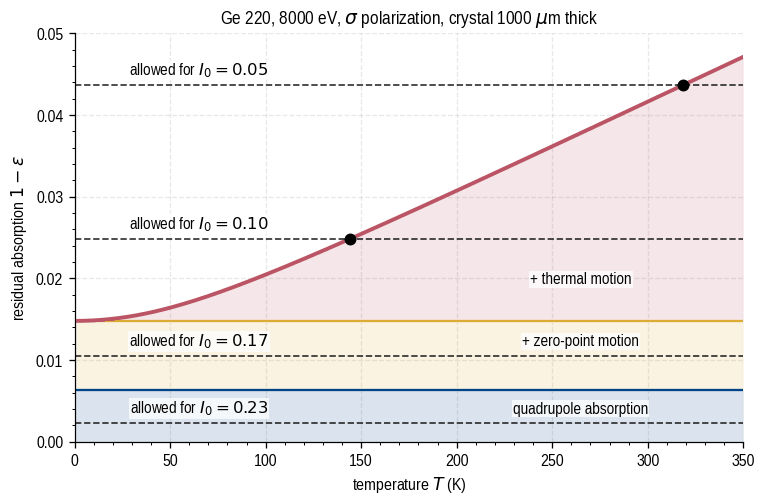

**Figure 1.** Calculated residual absorption of a perfect germanium crystal at the exact Bragg angle of the 220 reflection (8000 eV, electric field perpendicular to the scattering plane, thickness 1000 µm). The vertical axis gives the absorption coefficient of the surviving wave as a fraction, $1-\varepsilon$, of the ordinary coefficient. Coloured bands: successive contributions of quadrupole absorption, zero-point motion and thermal motion; the red curve is their total. Dashed lines: largest residual absorption that still lets a fraction $I_0$ of the incident intensity leave in the forward beam; the diffracted beam carries the same fraction. Black points: temperatures at which the crystal just meets the requirement. Cross sections come from a spherical-atom model, vibrations from a Debye model with a rough Debye temperature of 290 K; this temperature and the lattice constant are held fixed.

At the Bragg angle, the X-ray field inside the crystal forms two standing waves. One has its maxima on the atomic planes and is soon absorbed; the other has its nodes there and survives. Point-like atoms at rest on the planes would not absorb the second wave at all, and the total in Fig. 1 would lie on the horizontal axis. The blue band shows what is added by the finite size of the atoms: at a node the field vanishes but its gradient does not, and the gradient drives quadrupole transitions. This part is independent of temperature. The yellow band adds zero-point motion, which carries the atoms off the nodes even at 0 K. It is taller than the blue band, so more than half of the absorption left in the coldest crystal is due to quantum motion. The red band adds thermal motion. Near a node the intensity grows as the square of the distance, so the loss follows the mean square displacement of the atoms. The red curve therefore leaves the yellow edge with almost no slope, while the vibrations are frozen out, and becomes nearly straight once they are excited.

The dashed lines turn this absorption into transmitted intensity. For the present thickness, $I_0=\tfrac14\exp[-36.87\,(1-\varepsilon)]$. The prefactor arises because half of the incident energy enters the absorbed standing wave and the surviving half is shared equally by two beams. Doubling $I_0$ thus always requires the same step down the vertical axis, $\ln 2/36.87=0.0188$, which is the distance between the two upper dashed lines. On the straight part of the red curve, where the loss changes by about 0.011 per 100 K, this step costs about 170 K of cooling, the horizontal distance between the black points. A second step of equal height, taken downwards from the left-hand point, passes through the whole yellow band and ends at 0.0061, just inside the blue band, whose top is at 0.0064. Cooling can therefore provide the first doubling but not the second, which would be narrowly missed even if the zero-point motion could be removed as well. The two lower dashed lines, which never meet the red curve, separate two kinds of limit. The line for $I_0=0.17$ lies in the yellow band and could be reached only if the atoms were held more still than their ground state allows; the line for $I_0=0.23$ lies in the blue band and would be missed even by motionless atoms. What remains adjustable is the thickness, since the allowed absorption varies as its inverse. Raising the 0.17 line to the top of the yellow band requires a thickness of about $0.0105/0.0148\approx0.7$ of the present one, so a crystal near 0 K could deliver this intensity up to about 0.7 mm. Compton and thermal diffuse scattering are not included; both remove energy from the beams, so the temperatures marked by the black points and this thickness are upper estimates within the model.